# The two-loop beta function and correction exponent of the O(N) model

## The claim

**Lecturer:** Take a real field $\phi$ with $N$ components in $d=4-\epsilon$ Euclidean dimensions, with weight $e^{-S}$ and

$$S=\int d^dx\left[\tfrac12(\partial\phi)^2+\tfrac12r_0\phi^2+\frac{g_0}{4!}(\phi^2)^2\right],\qquad g_0>0.$$

We tune $r_0$ to the critical point. Let $g$ be the dimensionless coupling at some momentum scale, and put $u=g/(16\pi^2)$. The beta function is the derivative of $u$ with respect to the logarithm of that scale, with the long-distance physics held fixed. I claim that

$$\beta(u)=-\epsilon u+b_1u^2-b_2u^3+O(u^4),\qquad b_1=\frac{N+8}{3},\quad b_2=\frac{3N+14}{3}.\tag{1}$$

The correction exponent is the slope $\omega=\beta'(u^*)$ at the zero $u^*$ of order $\epsilon$.

**Student:** A coupling can be redefined. Why should I trust an exponent extracted with one particular subtraction rule?

**Lecturer:** We shall derive it twice. The first route takes the poles in $\epsilon$ of massless vertex functions in momentum space. The second takes the cutoff dependence of the free energy in a uniform background field, in position space and in four dimensions.

## First route: poles of the vertex functions

**Lecturer:** Let $\Gamma^{(n)}$ be the one-particle-irreducible vertex functions, with $\Gamma^{(2)}=p^2$ and $\Gamma^{(4)}=g_0$ at lowest order. We continue the integrals analytically in $d$. Integrals without a scale then vanish, so the critical point is $r_0=0$ and tadpoles drop out. The vertex is $g_0T_{ijkl}$, with

$$T_{ijkl}=\tfrac13(\delta_{ij}\delta_{kl}+\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).$$

Set all external indices equal to 1. Choose incoming momenta of equal length with $|p_1+p_2|=|p_1+p_3|=|p_1+p_4|=P>0$.

Three kinds of diagram correct $\Gamma^{(4)}$ through two loops. The bubble occurs in three channels with symmetry factor $1/2$. The chain of two bubbles occurs in three channels with factor $1/4$. The nested diagram, a bubble with one vertex replaced by a bubble of another channel, occurs six times with factor $1/2$.

**Student:** That counts a single component. Where does $N$ enter?

**Lecturer:** Through the index sums. The matrix $M_{ij}=T_{11ij}$ is diagonal, with one entry 1 and $N-1$ entries $1/3$. The bubble carries $\operatorname{tr}M^2=(N+8)/9$. The chain carries

$$M_{ij}T_{ijkl}M_{kl}=\tfrac13\left[(\operatorname{tr}M)^2+2\operatorname{tr}M^2\right]=\frac{N^2+6N+20}{27}.$$

The sum $\sum_{kl}T_{i1kl}^2$ equals $(N+8)/9$ for $i=1$ and $2/9$ for each other $i$. Weighting it with $M_{ii}$ and summing over $i$ gives $(5N+22)/27$ for the nested diagram. Summing it without a weight gives $(N+2)/3$ for the sunset, the self-energy diagram with three lines between two vertices and symmetry factor $1/6$.

Write $g_0=16\pi^2\mu^\epsilon(e^{\gamma_E}/4\pi)^{\epsilon/2}u_0$, where $\mu$ is the momentum scale and $\gamma_E$ is Euler's constant. With $B$, $Y$ and $K$ the dimensionless bubble, nested and sunset integrals,

$$\frac{\Gamma^{(4)}}{g_0}=1-c_1u_0B+u_0^2(c_2B^2+c_3Y),\qquad \frac{\Gamma^{(2)}}{p^2}=1-\frac{N+2}{18}u_0^2K,$$

$$c_1=\frac{N+8}{6},\qquad c_2=\frac{N^2+6N+20}{36},\qquad c_3=\frac{5N+22}{9}.$$

**Student:** You still owe me three integrals.

**Lecturer:** One formula supplies them. The Fourier transform of $q^{-2a}$ is $(4\pi)^{-d/2}H(a)(4/x^2)^{d/2-a}$, with $H(a)=\Gamma(d/2-a)/\Gamma(a)$. A convolution becomes a product of two such powers, and transforming back gives

$$\int\frac{d^dq}{(2\pi)^d}\frac{1}{q^{2a}|q+p|^{2b}}=\frac{p^{d-2a-2b}}{(4\pi)^{d/2}}Q(a,b),\qquad Q(a,b)=H(a)H(b)H(d-a-b).$$

Using $\Gamma(1+x)=x\Gamma(x)$ and $\ln\Gamma(1+x)=-\gamma_Ex+O(x^2)$, we find

$$e^{\gamma_E\epsilon/2}Q(1,1)=\frac{2+O(\epsilon^2)}{\epsilon(1-\epsilon)},\qquad e^{\gamma_E\epsilon/2}Q(1,1+\tfrac\epsilon2)=\frac{1+O(\epsilon^2)}{\epsilon(1-3\epsilon/2)},$$

and $Q(1,\epsilon/2)=-1/4+O(\epsilon)$. An inner bubble acts as a line with exponent $a=\epsilon/2$. With $\ell=1+\ln(\mu/P)$,

$$B=e^{\gamma_E\epsilon/2}\left(\frac\mu P\right)^{\epsilon}Q(1,1)=\frac2\epsilon+2\ell+O(\epsilon),$$

$$Y=e^{\gamma_E\epsilon}\left(\frac\mu P\right)^{2\epsilon}Q(1,1)\,Q(1,1+\tfrac\epsilon2)+O(1)=\frac{2}{\epsilon^2}+\frac{4\ell+1}{\epsilon}+O(1),$$

$$K=e^{\gamma_E\epsilon}\left(\frac\mu p\right)^{2\epsilon}Q(1,1)\,Q(1,\tfrac\epsilon2)=-\frac1{2\epsilon}+O(1).$$

**Student:** I object to $Y$. Its integrand is $Q(1,1)|q-p_3|^{-\epsilon}/(q^2|q+p_1+p_2|^2)$, and you have dropped $p_3$.

**Lecturer:** Subtract the two versions. As $\epsilon\to0$ the difference of the numerators tends to $-2\ln(|q-p_3|/|q|)$, which falls as $1/q$ at large $q$. The remaining singularities are integrable in four dimensions. The difference is therefore finite and leaves the poles unchanged.

Now require $Z^{n/2}\Gamma^{(n)}$ to be finite when expressed in $u$, where $u_0=u+z_1u^2+z_2u^3$. We use minimal subtraction, in which $Z-1$, $z_1$ and $z_2$ are pure poles. The two-point function gives

$$Z=1-\frac{N+2}{36\epsilon}u^2.$$

Order $u^2$ of $Z^2\Gamma^{(4)}$ gives $z_1=2c_1/\epsilon$. At order $u^3$ we need the finiteness of

$$z_2-2z_1c_1B+c_2B^2+c_3Y-\frac{N+2}{18\epsilon}.$$

**Student:** That contains $\ell/\epsilon$. No constant $z_2$ can cancel a pole that depends on momentum.

**Lecturer:** Its coefficient is $-8c_1^2+8c_2+4c_3$, and our index sums satisfy $c_2+c_3/2=c_1^2$. So it vanishes. The same identity reduces the double pole to $-4c_1^2/\epsilon^2$. The simple pole has residue $c_3-(N+2)/18=(3N+14)/6$. Hence

$$z_1=\frac{N+8}{3\epsilon},\qquad z_2=\frac{(N+8)^2}{9\epsilon^2}-\frac{3N+14}{6\epsilon}.$$

Holding $g_0$ fixed means holding $\mu^\epsilon u_0$ fixed, so

$$\beta=-\frac{\epsilon u_0}{du_0/du}=-\epsilon u+\epsilon z_1u^2-2\epsilon(z_1^2-z_2)u^3+O(u^4).$$

The double poles cancel in $z_1^2-z_2$, and what remains is (1).

**Student:** And the exponent?

**Lecturer:** The nonzero fixed point obeys $\epsilon=b_1u^*-b_2u^{*2}+O(u^{*3})$. One iteration gives

$$u^*=\frac{3\epsilon}{N+8}+\frac{9(3N+14)}{(N+8)^3}\epsilon^2+O(\epsilon^3).\tag{2}$$

To this order the slope is $-\epsilon+2b_1u^*-3b_2u^{*2}$. Eliminating $b_1u^*$ with the fixed-point condition turns it into $\epsilon-b_2u^{*2}$, so

$$\omega=\epsilon-\frac{3(3N+14)}{(N+8)^2}\epsilon^2+O(\epsilon^3).\tag{3}$$

The linearised flow gives $u-u^*\propto\mu^\omega$. For small positive $\epsilon$ the fixed point thus attracts the flow as $\mu$ decreases. An amplitude that is smooth in $u$, evaluated at $\mu=1/\xi$ for a long length $\xi$, approaches its fixed-point value with a correction proportional to $\xi^{-\omega}$.

## Second route: the free energy with a cutoff

**Student:** That argument rested on poles in a noninteger dimension. I want to see $b_2$ come from a theory with a cutoff.

**Lecturer:** Set $d=4$, write $g$ for the bare coupling, and put $\kappa=1/(16\pi^2)$, so that $u=\kappa g$. Replace the massless propagator by $D(p)=\chi(p^2/\Lambda^2)/p^2$. The function $\chi$ is smooth, positive and rapidly decreasing, with $\chi(0)=1$. For $x\gg1/\Lambda$ we then have $D(x)=1/(4\pi^2x^2)$.

Let $V(\varphi)$ be the effective potential, the free energy per volume at a uniform field $\varphi$ along direction 1, with field-independent terms dropped. Renormalisability says that a change of $\Lambda$ can be compensated by changes of the coupling and of the field normalisation. Up to terms that vanish as $\Lambda\to\infty$,

$$(\Lambda\partial_\Lambda+\beta\partial_u-\gamma\varphi\partial_\varphi)V=0,\qquad(\Lambda\partial_\Lambda+\beta\partial_u-2\gamma)\Gamma^{(2)}=0.\tag{4}$$

These equations define $\beta=b_1u^2-b_2u^3$ and the anomalous dimension $\gamma$, and we treat all their coefficients as unknown.

Expand $U=g(\phi^2)^2/24$ about the background, with subscripts denoting derivatives. There is one longitudinal mode with $m_1^2=g\varphi^2/2$, and there are $N-1$ transverse modes with $m_2^2=g\varphi^2/6$. The cubic vertices are $U_{111}=g\varphi$ and, for transverse $j$, $U_{1jj}=g\varphi/3$ with its permutations. Also $U_{iijj}=g(1+2\delta_{ij})/3$. Each mode propagates with $G(p)=D/(1+m^2D)$, and the loop expansion reads

$$V=U+\sum_iV_1(m_i^2)+\frac18\sum_{ij}U_{iijj}G_i(0)G_j(0)-\frac1{12}\sum_{ijk}U_{ijk}^2J_{ijk}.$$

Here $G(0)$ is the propagator at $x=0$, $dV_1/dm^2=G(0)/2$, and $J_{ijk}=\int d^4x\,G_iG_jG_k$.

**Student:** But $G(0)$ diverges as $\Lambda^2$.

**Lecturer:** Write $G=D+\delta G$. The constant $D(0)\propto\Lambda^2$ is a shift of $r_0$, and tuning to criticality cancels it wherever a line closes on its own vertex. What remains is

$$\delta G(0)=-m^2\int\frac{d^4p}{(2\pi)^4}\frac{D^2}{1+m^2D}=-\kappa m^2L,\qquad L=\ln\frac{\Lambda^2}{m^2},$$

for $m\ll\Lambda$. I have absorbed the constant that accompanies the logarithm by rescaling $\Lambda$, which leaves $\Lambda\partial_\Lambda$ unchanged. Integration gives $V_1=-\kappa m^4(L+\tfrac12)/4$.

**Student:** You have used up your freedom to rescale. The single logarithm in $J$ could still depend on the shape of $\chi$.

**Lecturer:** We can compute it for arbitrary $\chi$. For $x\gg1/\Lambda$ the propagator is $G=mK_1(mx)/(4\pi^2x)$, with $K_n$ the modified Bessel functions. Its expansion for $mx\ll1$ gives

$$\delta G(x)=\kappa m^2\left[\ln\frac{m^2x^2}{4}+2\gamma_E-1\right]=\kappa m^2(t-L),\qquad t(x)=\ln\frac{\Lambda^2x^2}{4}+2\gamma_E-1.$$

At all distances $x\ll1/m$, including those near the cutoff, we can write

$$\delta G(x)=-\kappa m^2L+m^2h(x),\qquad h(x)=\int\frac{d^4p}{(2\pi)^4}D(p)^2(1-e^{ip\cdot x}).$$

The function $h$ depends on the product $\Lambda x$, and comparison shows that $h\to\kappa t$ for $\Lambda x\gg1$.

Now choose a radius $R$ with $1/\Lambda\ll R\ll1/m$. We need $A=\int_{x<R}d^4x\,D^2$, constant included. Parseval's theorem gives

$$\int d^4x\,G^2=-\frac{\partial G(0)}{\partial m^2}=\kappa(L-1).$$

With $z=mR$, the part outside the sphere is

$$2\kappa\int_z^\infty yK_1(y)^2dy=\kappa z^2\left[K_0(z)K_2(z)-K_1(z)^2\right]\to-\kappa\left[\ln\frac{z^2}{4}+2\gamma_E+1\right].$$

Inside, $G^2$ can be replaced by $D^2$ as $mR\to0$. Subtraction gives $A=\kappa[t(R)+1]$, whatever the shape of $\chi$.

**Student:** So the constant is fixed. How does that determine $J$?

**Lecturer:** Split $J$ at the same radius. The outer part is independent of $\Lambda$. Inside, the term $D^3$ gives a multiple of $\Lambda^2$ plus a part independent of $\Lambda$. The multiple of $\Lambda^2$ enters $V$ with $\varphi^2$ and is cancelled by $r_0$. Terms with two or three factors $\delta G$ vanish as $mR\to0$.

For terms with one factor $\delta G$, use $D^2d^4x=\kappa\,dt$ at $x\gg1/\Lambda$. The region near the cutoff adds a pure number to the integral of $D^2h$. With $t=t(R)$,

$$\int_{x<R}d^4x\,D^2\,\delta G=\kappa^2m^2\left[-L(t+1)+\tfrac12t^2+\text{const}\right].$$

The bracket equals $-\tfrac12L^2-L+\tfrac12(t-L)^2+\text{const}$, and $t-L$ contains no $\Lambda$. The logarithmic cutoff dependence is therefore

$$J_{ijk}\to-\kappa^2\left[m_i^2f(L_i)+m_j^2f(L_j)+m_k^2f(L_k)\right],\qquad f(L)=\tfrac12L^2+L.$$

The last term of $V$ is $-(g^2\varphi^2/12)[J_{111}+(N-1)J_{122}/3]$. Inserting the two masses in all the terms gives

$$V=\frac{\varphi^4}{24\kappa}\left(u+u^2w_1+u^3w_2\right),\qquad w_1=-\frac16\left[9L_1+(N-1)L_2+\frac{N+8}{2}\right],$$

$$w_2=\frac{27L_1^2+6(N-1)L_1L_2+(N^2-1)L_2^2}{36}+\frac{3(N+8)f(L_1)+2(N-1)f(L_2)}{9}+\text{const}.$$

The remainder is a constant because the ratio $m_1^2/m_2^2=3$ is fixed.

**Student:** One equation for $V$ cannot determine both $\beta$ and $\gamma$, and you may not borrow $Z$ from the first route.

**Lecturer:** We take $\gamma$ from the two-point function at zero background. The vertices above give $\sum_{jkl}U_{1jkl}^2=g^2[1+(N-1)/3]$. With the symmetry factor $1/6$,

$$\Gamma^{(2)}=p^2-\frac{N+2}{18}g^2\int d^4x\,(e^{ip\cdot x}-1)D(x)^3.$$

In the range $1/\Lambda\ll x\ll1/p$, the angular average of $e^{ip\cdot x}-1$ is $-p^2x^2/8$. The measure is $2\pi^2x^3dx$, so the integral contributes $-\kappa^2p^2\int dx/x$. Thus

$$\Gamma^{(2)}=p^2\left[1+\frac{N+2}{18}u^2\left(\ln\frac\Lambda p+\text{const}\right)\right],$$

and (4) gives $\gamma=(N+2)u^2/36$.

Now apply (4) to $V$. Both logarithms obey $\Lambda\partial_\Lambda L=2$ and $\partial_uL=-1/u$. Let a prime on $w_1$ or $w_2$ denote $\partial/\partial L_1+\partial/\partial L_2$. Order $u^2$ gives

$$b_1=-2w_1'=\frac{N+8}{3}.$$

Order $u^3$ gives

$$b_2=2w_2'+b_1(2w_1-w_1')-\frac{N+2}{9}.$$

**Student:** The right side contains logarithms of the field, while $b_2$ must be a number.

**Lecturer:** Evaluate the two pieces:

$$2w_2'=\frac{N+8}{9}\left[9L_1+(N-1)L_2\right]+\frac{2(5N+22)}{9},$$

$$b_1(2w_1-w_1')=-\frac{N+8}{9}\left[9L_1+(N-1)L_2\right].$$

The logarithms cancel, leaving

$$b_2=\frac{2(5N+22)-(N+2)}{9}=\frac{3N+14}{3}.$$

**Student:** That is at $\epsilon=0$. Away from four dimensions the one-loop coefficient can acquire a term of order $\epsilon$, which at the fixed point competes with $b_2$.

**Lecturer:** Let us keep it. With $u=\kappa g\Lambda^{-\epsilon}$, dimensional analysis supplies the term $-\epsilon u$. If the coefficients are smooth in $\epsilon$, then through third order in $u$ and $\epsilon$ together

$$\beta=-\epsilon u+(b_1+\sigma\epsilon)u^2-b_2u^3,$$

where $\sigma$ may depend on $\chi$. The fixed point moves by $-\sigma\epsilon^2/b_1^2$. But eliminating $(b_1+\sigma\epsilon)u^*$ from the slope again gives $\omega=\epsilon-b_2u^{*2}$. The leading value $u^*=\epsilon/b_1$ suffices there, so (3) follows for every $\sigma$.

Moreover, substitute $u=v-\sigma v^2$ and divide $\beta$ by $du/dv$. The term in $\sigma$ cancels, and $b_1$ and $b_2$ stay as they were. The coupling $v$ therefore obeys (1) and (2) to this order. This answers your first objection: the $\epsilon^2$ coefficient of $u^*$ depends on the definition of the coupling, while that of $\omega$ survives the redefinition.

## Two components

**Student:** What does this give for an easy-plane magnet or a superconductor?

**Lecturer:** Take a model magnet with short-range forces and no preferred direction in its easy plane, and let $\phi$ be the in-plane magnetisation. Or take a model superconductor without a fluctuating vector potential, and let $\phi$ hold the real and imaginary parts of its order parameter. Both have $N=2$. Unequal positive gradient coefficients along the spatial axes, as in a layered model, are removed by rescaling the coordinates, which changes $g_0$ and leaves $\omega$ alone. Equations (1) to (3) become

$$\beta=-\epsilon u+\tfrac{10}{3}u^2-\tfrac{20}{3}u^3,\qquad u^*=0.30\,\epsilon+0.18\,\epsilon^2,\qquad\omega=\epsilon-\tfrac35\epsilon^2.$$

In three dimensions, $\epsilon=1$, the truncated series gives $\omega=0.40$. With that value, increasing $\xi$ by a factor of 10 multiplies the correction by 0.40.

**Student:** But your cubic has no nonzero real root at $\epsilon=1$.

**Lecturer:** Correct: such a root requires $b_1^2\ge4b_2\epsilon$, which for $N=2$ means $\epsilon\le0.417$. Equations (2) and (3) are expansions about $\epsilon=0$, and setting $\epsilon=1$ is an extrapolation. The function $\epsilon/(1+3\epsilon/5)$ has the same expansion through $\epsilon^2$ and gives 0.625 there. The two forms first differ at order $\epsilon^3$, so our calculation does not choose between them.

How far from four dimensions do the two forms stay together? The plot shows both against $\epsilon$ for $N=2$, along with the one-loop result $\omega=\epsilon$, and marks $\epsilon=0.417$, beyond which the cubic has no nonzero real root. At the mark they still give 0.31 and 0.33, but then the truncated series passes through a maximum while the ratio keeps rising, and in three dimensions they have separated to 0.40 and 0.625.

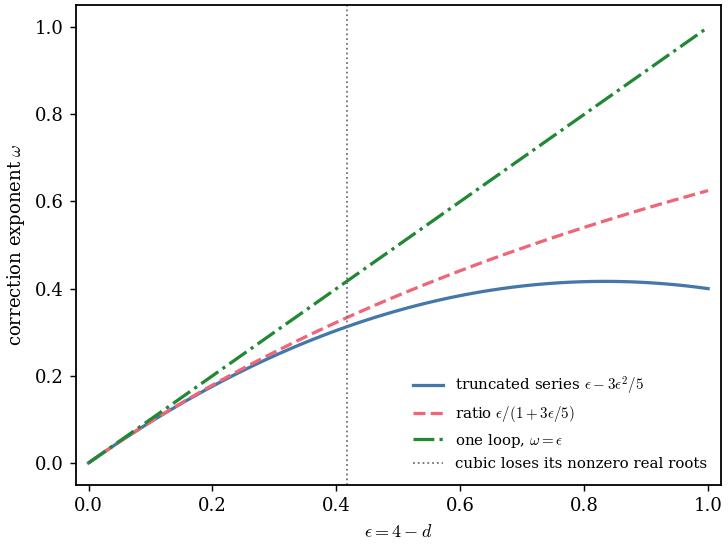

## What each route assumes

**Student:** Then which premises do the routes share?

**Lecturer:** Both start from the local, $O(N)$-symmetric quartic action at its critical point. Both treat the loop expansion as a formal power series and use perturbative renormalisability. Both follow the fixed point that merges with $u=0$ as $\epsilon\to0$. The exponent they yield belongs to the symmetric quartic coupling, since no anisotropic interaction was admitted.

**Student:** And what does each need separately?

**Lecturer:** The first assumes that analytic continuation in $d$ defines the integrals, with scaleless ones set to zero. It needs $P>0$ to keep the massless integrals finite in the infrared. Minimal subtraction then fixes the coupling, and with it both coefficients in (2). Its internal check is the cancellation of $\ell/\epsilon$.

The second assumes a smooth cutoff, the same on every line, and a nonzero background with $0<m_i\ll\Lambda$. The background masses take over the infrared role of $P$. It computes $b_1$ and $b_2$ in four dimensions and needs smoothness in $\epsilon$ to leave that dimension. It reaches (3) directly and (2) after a redefinition of the coupling. Its internal check is the cancellation of $L_1$ and $L_2$.

**Student:** So agreement between them does not show that a given compound has this exponent.

**Lecturer:** The expansion (3) is the model's, and its values at $\epsilon=1$ are extrapolations. To assign the model's exponent to an easy-plane magnet, or to an XY regime of YBa₂Cu₃O₇, you must add two premises: that its long-wavelength fluctuations follow this action with $N=2$, and that its coupling is close enough to $u^*$ for the flow to be linearised.